\section*{How the dark photon flux responds to voltage, gap and temperature}

A flat emitter has the band gap of GaAs, $E_g=$ 1.42 eV at 300 K (compiled value, Wing 2021). In the dark, at equilibrium, it emits above-gap photons at a certain rate. By what factor does this rate change when the photon chemical potential, the gap or the temperature is changed, one at a time?

\subsection*{Premises}

The emitter is a model: its absorptivity is assumed to be 1 for photon energies $E>E_g$ and 0 below, at every angle and in both polarisations, whatever the temperature $T$ and the chemical potential $\mu$. One face radiates into a vacuum half-space. Electrons and holes each have a quasi-Fermi level, uniform in depth, and share the temperature $T$. The photon chemical potential $\mu$ is the separation of these levels, with $\mu<E_g$. Equilibrium in the dark means $\mu=0$. The flux $N$ counts emitted photons per area and time.

\subsection*{From the integral to a series}

Planck's law, generalised to $\mu\neq0$, gives $2E^2/(h^3c^2)$ times the Bose factor per energy, solid angle and projected area. The integral of $\cos\theta$ over the half-space is $\pi$, so
\begin{equation}
N=A\int_{E_g}^{\infty}\frac{E^2\,dE}{e^{(E-\mu)/kT}-1},\qquad A=\frac{2\pi}{h^3c^2}.
\label{eq:int}
\end{equation}

\textbf{Pause.} The exponential in the denominator exceeds 1 throughout the range. Which expansion does that permit?

A geometric series: $1/(e^y-1)=\sum_{n\ge1}e^{-ny}$ for $y>0$. All terms are positive, so sum and integral may be exchanged. Two integrations by parts give
\begin{equation}
\int_{E_g}^{\infty}E^2e^{-nE/kT}dE=e^{-nE_g/kT}\left[\frac{E_g^2kT}{n}+\frac{2E_g(kT)^2}{n^2}+\frac{2(kT)^3}{n^3}\right].
\end{equation}
With $x=E_g/kT$ and $z=e^{(\mu-E_g)/kT}$, the flux becomes
\begin{equation}
N=A(kT)^3\sum_{n=1}^{\infty}z^n\left[\frac{x^2}{n}+\frac{2x}{n^2}+\frac{2}{n^3}\right]
=A(kT)^3\left[x^2\mathrm{Li}_1(z)+2x\,\mathrm{Li}_2(z)+2\,\mathrm{Li}_3(z)\right],
\label{eq:series}
\end{equation}
where $\mathrm{Li}_s(z)=\sum_{n\ge1}z^n/n^s$. The first term is the Boltzmann form,
\begin{equation}
N_1=A(kT)^3P(x)\,z,\qquad P(x)=x^2+2x+2.
\label{eq:boltz}
\end{equation}

\textbf{Pause.} Does $N_1$ lie above or below $N$, and by how much?

Below, because every omitted term is positive. For $n\ge2$ the bracket in (\ref{eq:series}) is smaller than $P(x)/n$, hence
\begin{equation}
0<\frac{N}{N_1}-1<\frac{-\ln(1-z)}{z}-1<\frac{z}{2(1-z)}.
\label{eq:bound}
\end{equation}
For the dark emitter $z=$ 1.40 × 10⁻²⁴, and the series gives $N=$ 74.6 photons per square metre and second. This is the starting point for the changes below, except where another is named.

\subsection*{Change 1: raise $\mu$ by 100 meV}

\textbf{Predict.} Which factors of (\ref{eq:boltz}) contain $\mu$?

Reasoning: $z$ does, while $A(kT)^3P(x)$ does not. The flux must rise, by the factor $e^{\Delta\mu/kT}$. Since $kT=$ 25.9 meV, the exponent is 3.87.

Calculation: the flux is multiplied by 47.9. Here $z$ is larger than in the dark, yet the last bound in (\ref{eq:bound}) is 3.34 × 10⁻²³, so the Boltzmann form suffices for the printed figures.

\subsection*{Change 2: raise the gap by 10 meV}

\textbf{Predict.} Temperature and $\mu=0$ stay fixed. Is the factor simply $e^{-\Delta E_g/kT}$?

Reasoning: a higher threshold removes photons from the integral, so the flux falls. The exponential alone would leave a fraction 0.679. But $P(x)$ grows with the gap, so the fall is milder than this. With $x'=(E_g+\Delta E_g)/kT$,
\begin{equation}
\frac{N_1'}{N_1}=e^{-\Delta E_g/kT}\,\frac{P(x')}{P(x)}.
\end{equation}

Calculation: the remaining fraction is 0.689, a loss of 31.1 percent.

\subsection*{Change 3: heat from 300 K to 310 K}

\textbf{Predict.} The gap is held fixed, so that temperature is the one parameter changed. The absolute temperature rises by 3.33 percent. Does the flux rise by a similar percentage?

Reasoning: look at the exponent first. It moves from $-E_g/kT=-$54.9 to $-E_g/kT'=-$53.2, which by itself multiplies the flux by 5.88. The prefactor,
\begin{equation}
(kT)^3P(x)=E_g^2kT+2E_g(kT)^2+2(kT)^3,
\end{equation}
also rises with $T$. Both effects have the same sign. For two temperatures, with $x'=E_g/kT'$,
\begin{equation}
\frac{N_1(T')}{N_1(T)}=\left(\frac{T'}{T}\right)^3\frac{P(x')}{P(x)}\,
\exp\left[(E_g-\mu)\left(\frac{1}{kT}-\frac{1}{kT'}\right)\right].
\label{eq:heat}
\end{equation}

Calculation: the prefactor contributes 1.03 and the total factor is 6.09. A small relative change in $T$ is amplified because $E_g/kT$ is large.

\subsection*{Change 4: the same heating, starting from $\mu=$ 1.00 eV}

\textbf{Predict.} Now $\mu$ is held at this value while the emitter warms. Is the relative response stronger, equal or weaker than in change 3?

Reasoning: the prefactor ratio in (\ref{eq:heat}) is unchanged. The exponential contains $E_g-\mu$ instead of $E_g$, so the response keeps its sign but weakens.

Calculation: the flux is multiplied by 1.75, compared with 6.09 at $\mu=0$. 

\subsection*{Change 5: bring $\mu$ to within 20 meV of the gap}

\textbf{Predict.} Start again from the dark emitter at 300 K and raise $\mu$ to 1.40 eV. The rule of change 1 gives the factor $e^{\mu/kT}$. Is the true factor larger or smaller?

Reasoning: larger, since the terms with $n\ge2$ add to the flux. Now $z=$ 0.461, and the second term relative to the first is
\begin{equation}
\frac{z}{2}\,\frac{x^2+x+\frac12}{x^2+2x+2},
\end{equation}
which amounts to 22.7 percent. The logarithmic bound in (\ref{eq:bound}) limits the whole correction to 34.1 percent. The answer must lie between these two values.

Calculation: the full series exceeds its first term by 33.4 percent. The flux is therefore 1.33 times what the exponential rule predicts.

The relative excess $N/N_1-1$ of the flux over its Boltzmann form is plotted against the distance $E_g-\mu$, with the temperature fixed at 300 K and the gap at 1.42 eV. It grows steeply as $\mu$ approaches the gap, and the second term alone falls increasingly short of the full series. Far from the gap the two curves merge and the excess becomes small.

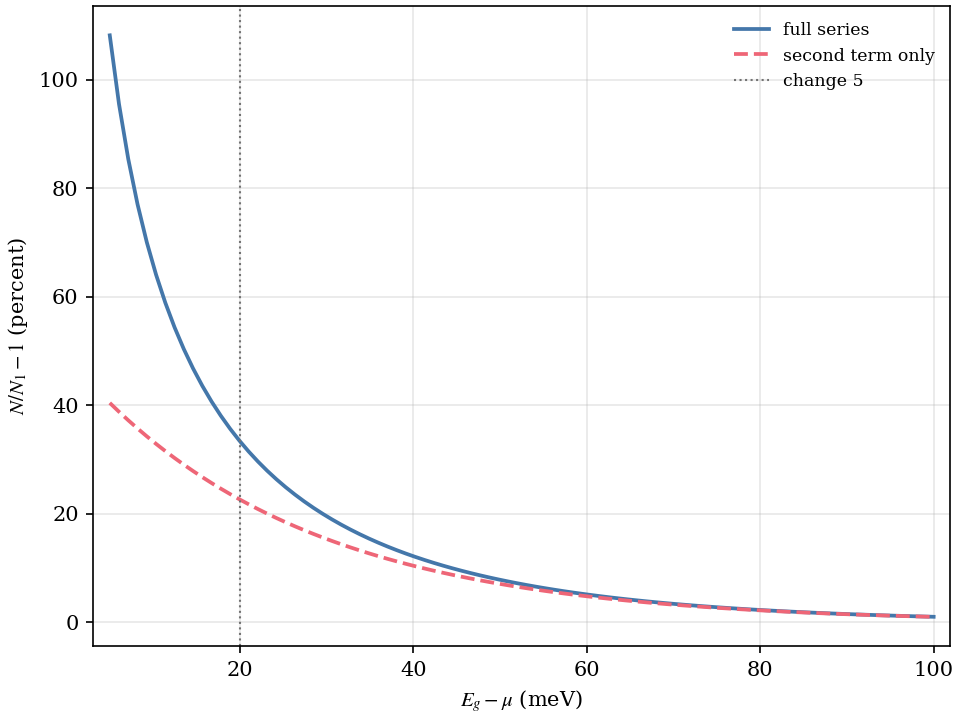

\subsection*{The responses side by side}

\begin{center}
\begin{tabular}{lll}
Change & Sign & Flux after / flux before \\
\hline
$\mu$: 0 to 100 meV & rise & 47.9 \\
$E_g$: up by 10 meV & fall & 0.689 \\
$T$: 300 to 310 K, $\mu=0$ & rise & 6.09 \\
$T$: 300 to 310 K, $\mu=$ 1.00 eV & rise & 1.75 \\
$\mu$: 0 to 1.40 eV & rise & 1.33 $\times\,e^{\mu/kT}$ \\
\end{tabular}
\end{center}

\textbf{Last prediction.} At fixed $T$, which raises the flux more: increasing $\mu$ by a small energy $\delta$, or lowering the gap by $\delta$? In the Boltzmann form both multiply the exponential by $e^{\delta/kT}$. Lowering the gap also reduces $P(x)$, so increasing $\mu$ has the larger effect.